## Tamm end state of a superlattice: from three energies to the vacuum barrier

### Model and data

A model of a GaN/AlGaN superlattice consists of identical wells of width $a=3$ nm (the GaN layers), separated by identical barriers of height $V_b$ (the AlGaN layers). The first well borders directly on vacuum, which is a barrier of height $V_s$. The potential is constant within each region, and energies are measured from the bottom of the wells. One electron moves along the growth axis $x$ with zero in-plane wave vector. Its mass $m$ is $m_e$ in vacuum and $m^*=\mu m_e$ in wells and barriers, with an assumed $\mu=0.2$. The envelope function $f$ and the ratio $f'/m$ are continuous at each interface. The numbers inferred below belong to this model, not to the materials.

Each well contributes its lowest level. Let $E_0$ be that level for a single well between two infinitely thick barriers $V_b$, and let $E_1=E_0+\Delta$ be the level for a single well between such a barrier and vacuum. The superlattice is represented by a chain built on three premises: the well states are orthonormal, their on-site energies are these single-well levels, and the coupling is confined to nearest neighbours, with the same matrix element $-t$ on every bond, including the first. The amplitudes $c_n$ on the wells $n=1,2,\dots$ then obey

$$
(E-E_0)\,c_1=\Delta\,c_1-t\,c_2,\qquad (E-E_0)\,c_n=-t\,(c_{n-1}+c_{n+1})\quad(n\ge2). \tag{1}
$$

We take $t>0$. The substitution $c_n\to(-1)^nc_n$ reverses the sign of $t$ without changing the spectrum, so the energies and thresholds below hold for either sign with $t$ read as $|t|$.

The following values, made for this exercise and rounded as data are, describe a stack thick enough to be treated as semi-infinite.

| Quantity | Symbol | Energy (meV) |
|---|---|---|
| Lower edge of the miniband | $E_-$ | 94.2 |
| Upper edge of the miniband | $E_+$ | 111.1 |
| Discrete level at the surface | $E_T$ | 111.7 |

Each value carries an independent standard error $\sigma=0.1$ meV, rounding included. The problem is to find $E_0$, $t$, $\Delta$, $V_b$ and $V_s$ with their errors, and to predict which short stacks of the same layers have levels outside the miniband.

### The end state of the semi-infinite chain

Waves $c_n=e^{\pm iqn}$ with real $q$ solve the second equation of (1) at $E=E_0-2t\cos q$. They fill the miniband between the edges

$$
E_\pm=E_0\pm2t. \tag{2}
$$

Outside this interval the same equation has the solutions $\lambda^n$ and $\lambda^{-n}$, with $\lambda$ real and

$$
E-E_0=-t\left(\lambda+\frac1\lambda\right).
$$

A normalisable state must be the decaying solution, $c_n=c_1\lambda^{n-1}$ with $|\lambda|<1$. For this solution the first equation of (1) reads $E-E_0=\Delta-t\lambda$. The two expressions for the energy agree if $\Delta=-t/\lambda$, which gives the Tamm state:

$$
\lambda=-\frac t\Delta,\qquad E_T=E_0+\Delta+\frac{t^2}{\Delta},\qquad |\Delta|>t. \tag{3}
$$

Write $r=|\Delta|/t$ and $\rho=1/r$. The magnitude of the amplitude falls by the factor $\rho$ per period, and summing the geometric series for the norm gives the probability $|c_1|^2=1-\rho^2$ in the end well. For $\Delta>t$ the state lies above the miniband and its amplitudes alternate in sign. For $\Delta<-t$ it lies below and they have one sign. For $|\Delta|\le t$ there is no normalisable state.

### Thresholds for $N$ wells

In a chain of $N\ge2$ wells, call a level split off if it lies outside the interval $[E_-,E_+]$ of the infinite chain. Put

$$
E=E_0\pm2t\cosh\gamma,\qquad c_n=(\mp1)^n\varphi_n,\qquad\gamma>0,
$$

with the upper signs for $\Delta>0$ and the lower signs for $\Delta<0$. The interior equations become $\varphi_{n-1}+\varphi_{n+1}=2\cosh\gamma\;\varphi_n$. The equations of the end wells take the same form if auxiliary amplitudes are added: $\varphi_0=r\varphi_1$ at the shifted first well, and at the last well $\varphi_{N+1}=0$ if it is unshifted or $\varphi_{N+1}=r\varphi_N$ if it is shifted.

**One end shifted.** This case describes a stack between vacuum and a thick AlGaN layer. The solution that vanishes at $n=N+1$ is $\varphi_n=\sinh[(N+1-n)\gamma]$, and the condition at the first well becomes

$$
r=\frac{\sinh[(N+1)\gamma]}{\sinh(N\gamma)}. \tag{4}
$$

**Both ends shifted.** This case describes a stack with vacuum on both sides. The problem is symmetric under $n\to N+1-n$, so $\varphi_n$ is the cosh or the sinh of $[n-(N+1)/2]\gamma$. The two conditions are

$$
r=\frac{\cosh[(N+1)\gamma/2]}{\cosh[(N-1)\gamma/2]},\qquad r=\frac{\sinh[(N+1)\gamma/2]}{\sinh[(N-1)\gamma/2]}. \tag{5}
$$

For $A>B>0$ the logarithmic derivative of $\sinh A\gamma/\sinh B\gamma$ is $A\coth A\gamma-B\coth B\gamma$, which is positive because $y\coth y$ increases with $y$. The same argument with $y\tanh y$ applies to the ratio of cosh functions. Each right-hand side in (4) and (5) therefore rises monotonically, and it grows like $e^\gamma$ at large $\gamma$. Each equation has one root if $r$ exceeds the limit of its right-hand side at $\gamma\to0$, and none otherwise. The thresholds are

$$
\begin{aligned}
&\text{one end shifted:} && r>\frac{N+1}{N},\\
&\text{both ends, first level:} && r>1,\\
&\text{both ends, second level:} && r>\frac{N+1}{N-1}.
\end{aligned} \tag{6}
$$

On the opposite side of the miniband the conditions have $-r$ in place of $r$ and no solution, since the ratios are positive. For $N\to\infty$ at fixed $\gamma$, all three conditions tend to $e^\gamma=r$, which reproduces (3).

### Inversion for the chain parameters

Equation (2) gives

$$
E_0=\tfrac12(E_++E_-),\qquad t=\tfrac14(E_+-E_-). \tag{7}
$$

The discrete level lies above the miniband, so $\Delta>t$. By (2) and (3), its distances from the two edges are

$$
u=E_T-E_-=\frac{(\Delta+t)^2}{\Delta},\qquad w=E_T-E_+=\frac{(\Delta-t)^2}{\Delta}.
$$

Taking the positive roots and adding them gives $\sqrt u+\sqrt w=2\sqrt\Delta$, while their difference is $2t/\sqrt\Delta$. Hence

$$
\Delta=\tfrac14\left(\sqrt u+\sqrt w\right)^2,\qquad \rho=\frac{\sqrt u-\sqrt w}{\sqrt u+\sqrt w}. \tag{8}
$$

The energy in (3) is unchanged when $\Delta$ is replaced by $t^2/\Delta$, but this second root has $|\lambda|>1$ and is rejected. The data, with $u=17.5$ meV and $w=0.6$ meV, thus fix a single set of chain parameters.

### How the errors carry through

We work to first order in the errors $\delta E_-$, $\delta E_+$ and $\delta E_T$. Since (8) contains $\sqrt w$, this presupposes errors small compared with $w$. From (7) the standard errors of $E_0$ and $t$ are $\sigma/\sqrt2$ and $\sigma/\sqrt8$.

Differentiating (8) gives $\partial\Delta/\partial u=1/[2(1+\rho)]$ and $\partial\Delta/\partial w=1/[2(1-\rho)]$. The distances $u$ and $w$ share the error of $E_T$, so we return to the three independent data:

$$
\delta\Delta=\frac{\delta E_T}{1-\rho^2}-\frac{\delta E_-}{2(1+\rho)}-\frac{\delta E_+}{2(1-\rho)}. \tag{9}
$$

Adding the squares of the coefficients, and multiplying them by those of $\delta E_0$, gives the variance and the covariance

$$
\sigma_\Delta^2=\frac{3+\rho^2}{2(1-\rho^2)^2}\,\sigma^2,\qquad \operatorname{cov}(\Delta,E_0)=-\frac{\sigma^2}{2(1-\rho^2)}. \tag{10}
$$

For a strongly localised state, $\rho\to0$, the error $\sigma_\Delta$ tends to $\sqrt{3/2}\,\sigma$. Near threshold it grows as $\sigma/[\sqrt2\,(1-\rho)]$, because the distance $w$ from the band edge is quadratic in $\Delta-t$ and so responds weakly to a change of $\Delta$.

The ratio $r$ obeys $t\,\delta r=\delta\Delta-r\,\delta t$. With (7) and (9) this becomes

$$
t\,\delta r=\frac{\delta E_T}{1-\rho^2}+\frac{1-\rho}{4\rho(1+\rho)}\,\delta E_- -\frac{1+\rho}{4\rho(1-\rho)}\,\delta E_+ ,
$$

and therefore

$$
\sigma_r=\frac{\sigma}{t}\,\frac{\sqrt{1+14\rho^2+\rho^4}}{\sqrt8\,\rho\,(1-\rho^2)}. \tag{11}
$$

The errors of $\rho$ and of $1-\rho^2$ follow as $\rho^2\sigma_r$ and $2\rho^3\sigma_r$. The results are:

| Parameter | Value | Standard error |
|---|---|---|
| $E_0$ (meV) | 102.65 | 0.07 |
| $t$ (meV) | 4.225 | 0.035 |
| $\Delta$ (meV) | 6.15 | 0.25 |
| $r=\Delta/t$ | 1.454 | 0.065 |
| Amplitude ratio per period, $\rho$ | 0.69 | 0.03 |
| Probability in the end well | 0.53 | 0.04 |

The linearisation can be checked by raising and lowering $E_T$ by $\sigma$ in the full formula (8). This raises $\Delta$ by 0.185 meV and lowers it by 0.195 meV, against 0.190 meV from (9).

### From the shift to the barrier heights

Let the single end well occupy $0<x<a$, with vacuum at $x<0$. For a level $E$ below both barriers define

$$
k=\frac{\sqrt{2m^*E}}{\hbar},\qquad \kappa_b=\frac{\sqrt{2m^*(V_b-E)}}{\hbar},\qquad \kappa_s=\frac{\sqrt{2m_e(V_s-E)}}{\hbar}.
$$

The nodeless solution is $\cos\theta_s\,e^{\kappa_sx}$ in vacuum, $\cos(kx-\theta_s)$ in the well and $\cos\theta_b\,e^{-\kappa_b(x-a)}$ in the barrier. Continuity of $f$ and $f'/m$ requires

$$
ka=\theta_s+\theta_b,\qquad \tan\theta_b=\frac{\kappa_b}{k},\qquad \tan\theta_s=\frac{\mu\kappa_s}{k}, \tag{12}
$$

with both angles between $0$ and $\pi/2$. In terms of energies, $\cos^2\theta_b=E/V_b$ and $\tan^2\theta_s=\mu(V_s-E)/E$.

For an interior well, $\theta_s$ is replaced by $\theta_b$, so that $\theta_b=k_0a/2$, where subscripts $0$ and $1$ on $k$ mean evaluation at $E_0$ and $E_1$. This determines $V_b$, and (12) at $E_1$ then determines $V_s$:

$$
V_b=\frac{E_0}{\cos^2(k_0a/2)},\qquad V_s=E_1\left[1+\frac1\mu\tan^2\!\left(k_1a-\arccos\sqrt{E_1/V_b}\right)\right]. \tag{13}
$$

The data give $k_0a/2=1.101$ for the interior well, and $\theta_b=1.086$ and $\theta_s=1.181$ for the end well. All three angles lie in the required interval.

By the Hellmann–Feynman theorem, at fixed masses and width, the derivative of a nondegenerate level with respect to a barrier height equals the probability of finding the electron in that barrier. The integrals of $f^2$ over vacuum, barrier and well are

$$
W_s=\frac{\cos^2\theta_s}{2\kappa_s},\qquad W_b=\frac{\cos^2\theta_b}{2\kappa_b},\qquad W_w=\frac a2+\frac{\sin2\theta_s+\sin2\theta_b}{4k}.
$$

Dividing $W_s$ and $W_b$ by the sum of the three, all at $E_1$, gives the probabilities $P_s=0.00376$ and $P_b=0.0362$. For the interior well the same integrals give the probability in its two barriers together,

$$
P_0=\frac{E_0/V_b}{1+\kappa_b(E_0)\,a/2}=0.0646.
$$

Thus $\delta E_0=P_0\,\delta V_b$ and $\delta E_0+\delta\Delta=P_b\,\delta V_b+P_s\,\delta V_s$. With $\eta=P_b/P_0=0.560$, the solution is

$$
\delta V_b=\frac{\delta E_0}{P_0},\qquad \delta V_s=\frac{\delta\Delta+(1-\eta)\,\delta E_0}{P_s}. \tag{14}
$$

The standard error of $V_b$ is $\sigma/(\sqrt2P_0)$. That of $V_s$ requires the covariance in (10):

$$
\sigma_{V_s}=\frac{\sigma}{P_s}\left[\frac{3+\rho^2}{2(1-\rho^2)^2}-\frac{1-\eta}{1-\rho^2}+\frac{(1-\eta)^2}{2}\right]^{1/2}. \tag{15}
$$

The barrier heights of the model are therefore

$$
V_b=(501.1\pm1.1)\ \text{meV},\qquad V_s=(3.33\pm0.06)\ \text{eV}.
$$

In (15) the square root contributes a factor 2.35 and $1/P_s$ a factor 266, so the amplification of the error comes mainly from the small probability in vacuum. Because $P_s>0$, the shift $\Delta$ increases with $V_s$. Setting $E_1=E_0+t$ in (13) then shows that the semi-infinite stack has an end state above the miniband for $V_s>2.87$ eV.

Two further errors act differently. A common offset of the three energies cancels in $t$, $\Delta$ and $r$, but it enters (14) through $\delta E_0$: an offset of 1 meV moves $V_b$ by 15 meV and $V_s$ by 0.12 eV. A wrong well width leaves all chain parameters unchanged, since (7) and (8) do not contain $a$, but it enters (13). With $a$ larger by 0.1 nm, the same data give $V_b=583$ meV and $V_s=4.14$ eV. Both changes exceed the standard errors above, which hold for fixed $a$ and $\mu$.

### Prediction for short stacks

Solved for $N$, the conditions (6) state that a stack with one vacuum surface has a split-off level if $N>N_1$, and a stack with two such surfaces has a second split-off level if $N>N_2$, where

$$
N_1=\frac1{r-1}=2.2\pm0.3,\qquad N_2=\frac{r+1}{r-1}=5.4\pm0.6.
$$

The errors are $\sigma_r/(r-1)^2$ and twice this value. At the inferred $r$, the shortest such stacks have 3 and 6 wells. The first level of the stack with two vacuum surfaces is split off for every $N\ge2$, since $r>1$.

The table gives the margin $z=(r-r_c)/\sigma_r$, where $r_c$ is the relevant threshold in (6). Beside it stands the height of the corresponding level above $E_+$, found by diagonalising the $N\times N$ chain Hamiltonian with the inferred parameters.

| $N$ | One end: $z$ | Highest level above $E_+$ (meV) | Both ends: $z$ | Second-highest level above $E_+$ (meV) |
|---|---|---|---|---|
| 2 | -0.7 | -0.15 | -23.9 | -6.53 |
| 3 | 1.9 | 0.34 | -8.4 | -2.30 |
| 5 | 3.9 | 0.55 | -0.7 | -0.15 |
| 6 | 4.5 | 0.58 | 0.8 | 0.17 |
| 9 | 5.3 | 0.60 | 3.2 | 0.49 |

In each case the height has the sign of $z$, as (6) requires. For $N=2$ with one shifted end, and for $N=5$ and $N=6$ with both, $|z|<1$, so a change of $r$ by one standard error can reverse the prediction. For $N=9$ both margins exceed three standard errors: the model predicts one level above the miniband with one vacuum surface and two levels with two.

Compared with the inferred $r=1.454\pm0.065$, the thresholds $r_c$ of (6), plotted for continuous $N$, lie lower beyond $N_1=2.2$ for one shifted end and beyond $N_2=5.4$ for the second level with both ends shifted. A level is split off wherever its threshold lies below $r$, which holds at every $N$ for the first level with both ends shifted. The uncertain cases, $N=2$ with one shifted end and $N=5$ and $N=6$ with both, are those where a threshold falls between the lines $r\pm\sigma_r$.

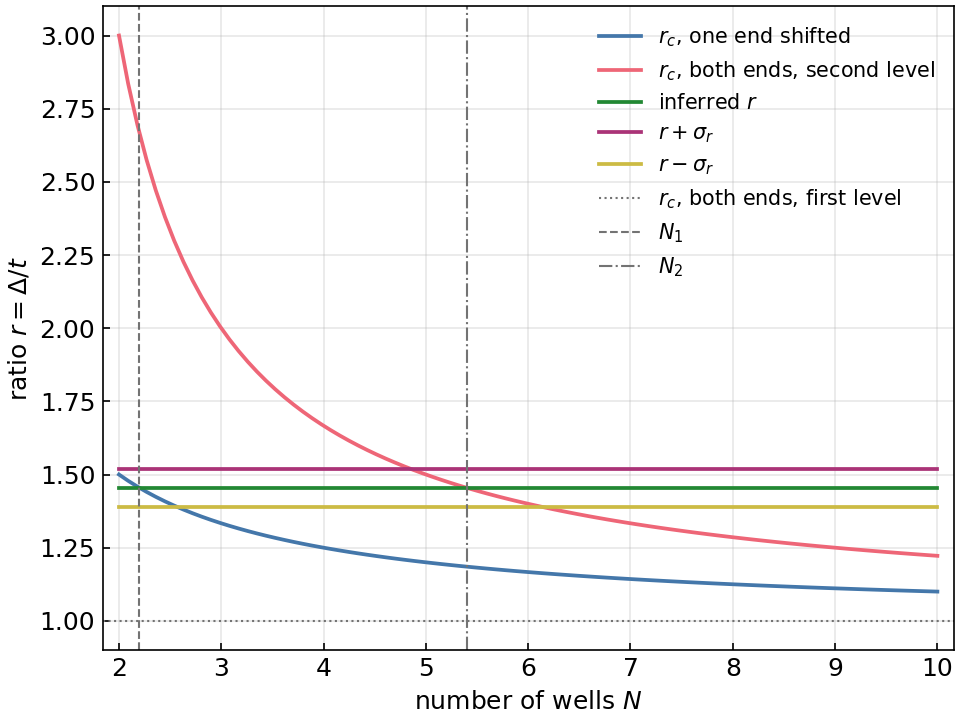

